# Transfer length and contact-length scaling of a top contact

A metal strip on top of a two-dimensional conductor takes up current along its whole length, but not evenly. The sheet resistance $R_s$ under the metal and the specific contact resistivity $\rho_c$ of the interface set a length

$$L_T=\sqrt{\rho_c/R_s},$$

the transfer length. For a contact of length $L_c$ and width $W$, this page derives

$$R_cW=\sqrt{\rho_cR_s}\,\coth\frac{L_c}{L_T}$$

and works out what it implies for short and long contacts.

## Premises and conventions

The metal covers the sheet for $0<x<L_c$. The channel lies at $x<0$, and the current flows along $x$.

1. **Uniform width.** Nothing depends on the coordinate across the width $W$.
2. **Equipotential metal.** The resistance of the metal itself is set to zero.
3. **Diffusive sheet.** The sheet obeys a local Ohm's law with constant $R_s$. This is the value under the metal, which may differ from that of the channel.
4. **Linear interface.** The current per area from sheet to metal is proportional to the local voltage between them, with constant $\rho_c$.
5. **Steady state, closed far end.** No charge accumulates, and no current flows in the sheet at $x=L_c$.

Let $V(x)$ be the voltage of the sheet relative to the metal. It is the difference of the electrochemical potentials of the electrons, divided by $-e$. Hence $V=0$ in equilibrium, even when charge transfer has built up an electrostatic potential step at the interface.

The current $I(x)$ in the sheet counts as positive towards $+x$, and the interface current density $J(x)$ as positive from sheet to metal. The current arriving from the channel is $I(0)=I_0$. The contact resistance is defined as

$$R_c=\frac{V(0)}{I_0}.$$

It includes the sheet under the metal and excludes the channel. $R_s$ is in Ω (per square), $\rho_c$ in Ω cm², and $R_cW$ in Ω µm.

## Equation for the voltage

A slice of sheet of length $dx$ has the resistance $R_s\,dx/W$, so Ohm's law reads

$$\frac{dV}{dx}=-\frac{R_s}{W}\,I. \tag{1}$$

The interface above the slice has the area $W\,dx$ and passes the current density $J=V/\rho_c$. In the steady state the sheet current drops by the amount that leaves through this area:

$$\frac{dI}{dx}=-WJ=-\frac{W}{\rho_c}\,V. \tag{2}$$

Differentiate (1) and insert (2). The width cancels:

$$\frac{d^2V}{dx^2}=\frac{R_s}{\rho_c}\,V=\frac{V}{L_T^2}. \tag{3}$$

## Solution

The general solution of (3) can be written about the far end:

$$V=A\cosh\frac{L_c-x}{L_T}+B\sinh\frac{L_c-x}{L_T}.$$

By (1), the condition $I(L_c)=0$ means $V'(L_c)=0$. Since $V'(L_c)=-B/L_T$, it follows that $B=0$. Equation (1) then gives

$$I(x)=-\frac{W}{R_s}\frac{dV}{dx}=\frac{WA}{R_sL_T}\sinh\frac{L_c-x}{L_T}.$$

Setting $I(0)=I_0$ fixes $A=I_0R_sL_T/[W\sinh(L_c/L_T)]$. With $R_sL_T=\sqrt{\rho_cR_s}$, the two profiles are

$$V(x)=\frac{I_0\sqrt{\rho_cR_s}}{W}\,\frac{\cosh[(L_c-x)/L_T]}{\sinh(L_c/L_T)},\qquad
I(x)=I_0\,\frac{\sinh[(L_c-x)/L_T]}{\sinh(L_c/L_T)}. \tag{4}$$

Dividing $V(0)$ by $I_0$ yields the result:

$$\boxed{R_cW=\sqrt{\rho_cR_s}\,\coth u,\qquad u=\frac{L_c}{L_T}} \tag{5}$$

For $L_c\to\infty$ the current in (4) becomes $I_0e^{-x/L_T}$. A fraction $1-1/e$ of it has then entered the metal within one transfer length of the edge.

## Short and long contacts

**Long contact.** For $u\to\infty$, $\coth u\to1$ and

$$R_cW\to\sqrt{\rho_cR_s}.$$

Extra length at the far end no longer helps, because the current has left the sheet before it gets there.

**Short contact.** For $u\to0$, the series $\coth u=1/u+u/3+\dots$ gives

$$R_cW=\frac{\rho_c}{L_c}+\frac{R_sL_c}{3}+\dots \tag{6}$$

The first term follows from $\sqrt{\rho_cR_s}\,L_T=\rho_c$. It is the resistance of an interface that carries current evenly over its full area. The second follows from $\sqrt{\rho_cR_s}/L_T=R_s$.

**In between.** The local scaling exponent is

$$\frac{d\ln R_c}{d\ln L_c}=-\frac{u}{\sinh u\cosh u}=-\frac{2u}{\sinh 2u}. \tag{7}$$

Since $\sinh z>z$ for $z>0$, the exponent lies between $-1$ and $0$. It tends to $-1$ for short contacts and to $0$ for long ones. Lengthening the contact therefore lowers $R_c$, but by a smaller factor than the one by which the length grows.

## Bounds from the dissipated power

The two terms of (6) also bound the full result. To see this, take any smooth current profile $i(x)$ with $i(0)=I_0$ and $i(L_c)=0$. The sheet dissipates $R_si^2/W$ per length. The interface carries $J=-i'/W$ and dissipates $W\rho_cJ^2=\rho_ci'^2/W$ per length. The total power is

$$P[i]=\frac1W\int_0^{L_c}\left(R_si^2+\rho_ci'^2\right)dx.$$

The true profile $I$ obeys $\rho_cI''=R_sI$, which follows from differentiating (2) and inserting (1). Integration by parts and (2) then give

$$P[I]=-\frac{\rho_c}{W}I_0I'(0)=I_0V(0)=I_0^2R_c.$$

Now write $i=I+\eta$, where $\eta$ vanishes at both ends. The mixed term in $P[i]$ is

$$\frac2W\int_0^{L_c}(R_sI\eta+\rho_cI'\eta')\,dx=\frac2W\int_0^{L_c}\eta\,(R_sI-\rho_cI'')\,dx=0.$$

Hence $P[i]=P[I]+P[\eta]$, which exceeds $P[I]$ unless $\eta=0$. The true profile dissipates the least power.

Take the evenly leaking profile $i=I_0(1-x/L_c)$ as a trial. Its power is $I_0^2(R_sL_c/3+\rho_c/L_c)/W$, where the factor $1/3$ is the mean of $(1-x/L_c)^2$. This profile is not a solution of $\rho_cI''=R_sI$, so its power is strictly larger than $I_0^2R_c$. In the other direction, $\tanh u<u$ gives $\coth u>1/u$. Together,

$$\frac{\rho_c}{L_c}<R_cW<\frac{\rho_c}{L_c}+\frac{R_sL_c}{3}. \tag{8}$$

Two consequences follow:

- The short-contact formula $\rho_c/L_c$ is too low, and the true value exceeds it by a fraction smaller than $u^2/3$.
- At fixed $\rho_c$ and $L_c$, lowering $R_s$ reduces $R_cW$ by less than $R_sL_c/3$, even if $R_s$ goes to zero. A sheet of low resistance has a long $L_T$, and a contact much shorter than $L_T$ is limited by its interface.

## Choosing a contact length

Suppose $R_c$ may exceed its long-contact value by a fraction $\delta$. Then $\coth u=1+\delta$. Since $e^{2u}=(\coth u+1)/(\coth u-1)$, the required length is

$$L_c=\frac{L_T}{2}\ln\frac{2+\delta}{\delta}. \tag{9}$$

## Extracting both parameters from two contact lengths

Let $R_c$ be known for contacts of length $L$ and $2L$ with the same $W$, $\rho_c$ and $R_s$. With $u=L/L_T$ and $t=\tanh u$, the identity $\tanh2u=2t/(1+t^2)$ turns the ratio into

$$q=\frac{R_c(L)}{R_c(2L)}=\frac{\tanh2u}{\tanh u}=\frac{2}{1+t^2},\qquad t^2=\frac2q-1. \tag{10}$$

The parameters follow in this order:

1. Compute $t$ from $q$, then $u=\operatorname{artanh}t$ and $L_T=L/u$.
2. Compute $\sqrt{\rho_cR_s}=R_c(L)\,W\,t$ from (5).
3. Multiply by $L_T$ to get $\rho_c$, or divide by $L_T$ to get $R_s$.

A small error $dq$ changes $t^2$ by $-2\,dq/q^2$. Inserting $2/q=1+t^2$ gives

$$\frac{d(t^2)}{t^2}=-\frac{1+t^2}{t^2}\,\frac{dq}{q}. \tag{11}$$

The factor grows without bound as $u\to0$. Short contacts thus fix $\rho_c\to R_c(L)\,W\,L$ but leave $R_s\to R_c(L)\,W\,t^2/L$ poorly determined.

## Numerical illustration: a model of gold on graphene

The model represents a gold top contact on graphene of low sheet resistance. Its two parameters are assumed: $R_s=$ 250 Ω under the metal and $\rho_c=$ 10⁻⁶ Ω cm². The numbers below belong to this model and are not measured properties of the gold–graphene interface.

The transfer length is

$L_T=\sqrt{\rho_c/R_s}=$ 632 nm,

and the long-contact value is

$\sqrt{\rho_cR_s}=$ 158.1 Ω µm.

Equations (5), (7) and (8) give for three contact lengths:

| $L_c$ (nm) | $u$ | lower bound $\rho_c/L_c$ (Ω µm) | $R_cW$ (Ω µm) | upper bound (Ω µm) | exponent |
|---|---|---|---|---|---|
| 100 | 0.158 | 1000 | 1008 | 1008 | −0.984 |
| 500 | 0.791 | 200.0 | 240.0 | 241.7 | −0.679 |
| 2000 | 3.16 | 50.00 | 158.7 | 216.7 | −0.0227 |

The shortest contact exceeds $\rho_c/L_c$ by 0.83 percent. By (8), a lower sheet resistance at the same $\rho_c$ could save less than 8.3 Ω µm there. The longest contact lies 0.36 percent above the long-contact value.

$R_cW$ from (5) is plotted against the contact length on logarithmic axes, together with the two bounds of (8), at fixed $R_s=$ 250 Ω and $\rho_c=$ 10⁻⁶ Ω cm². Well below $L_T$ the three curves nearly coincide and fall as $1/L_c$. Well above $L_T$ the bounds spread apart, while the full result levels off at $\sqrt{\rho_cR_s}$.

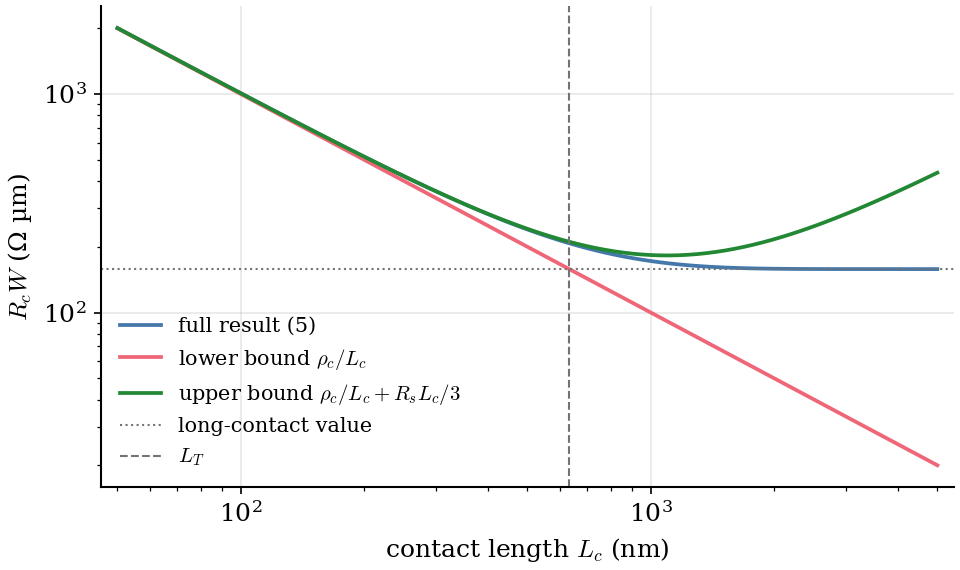

To stay within $\delta=$ 10 percent of that value, (9) requires $L_c=$ 963 nm. If the two-length extraction started from $L=$ 100 nm, a small relative error in $q$ would be multiplied by 41.7 in $t^2$, according to (11).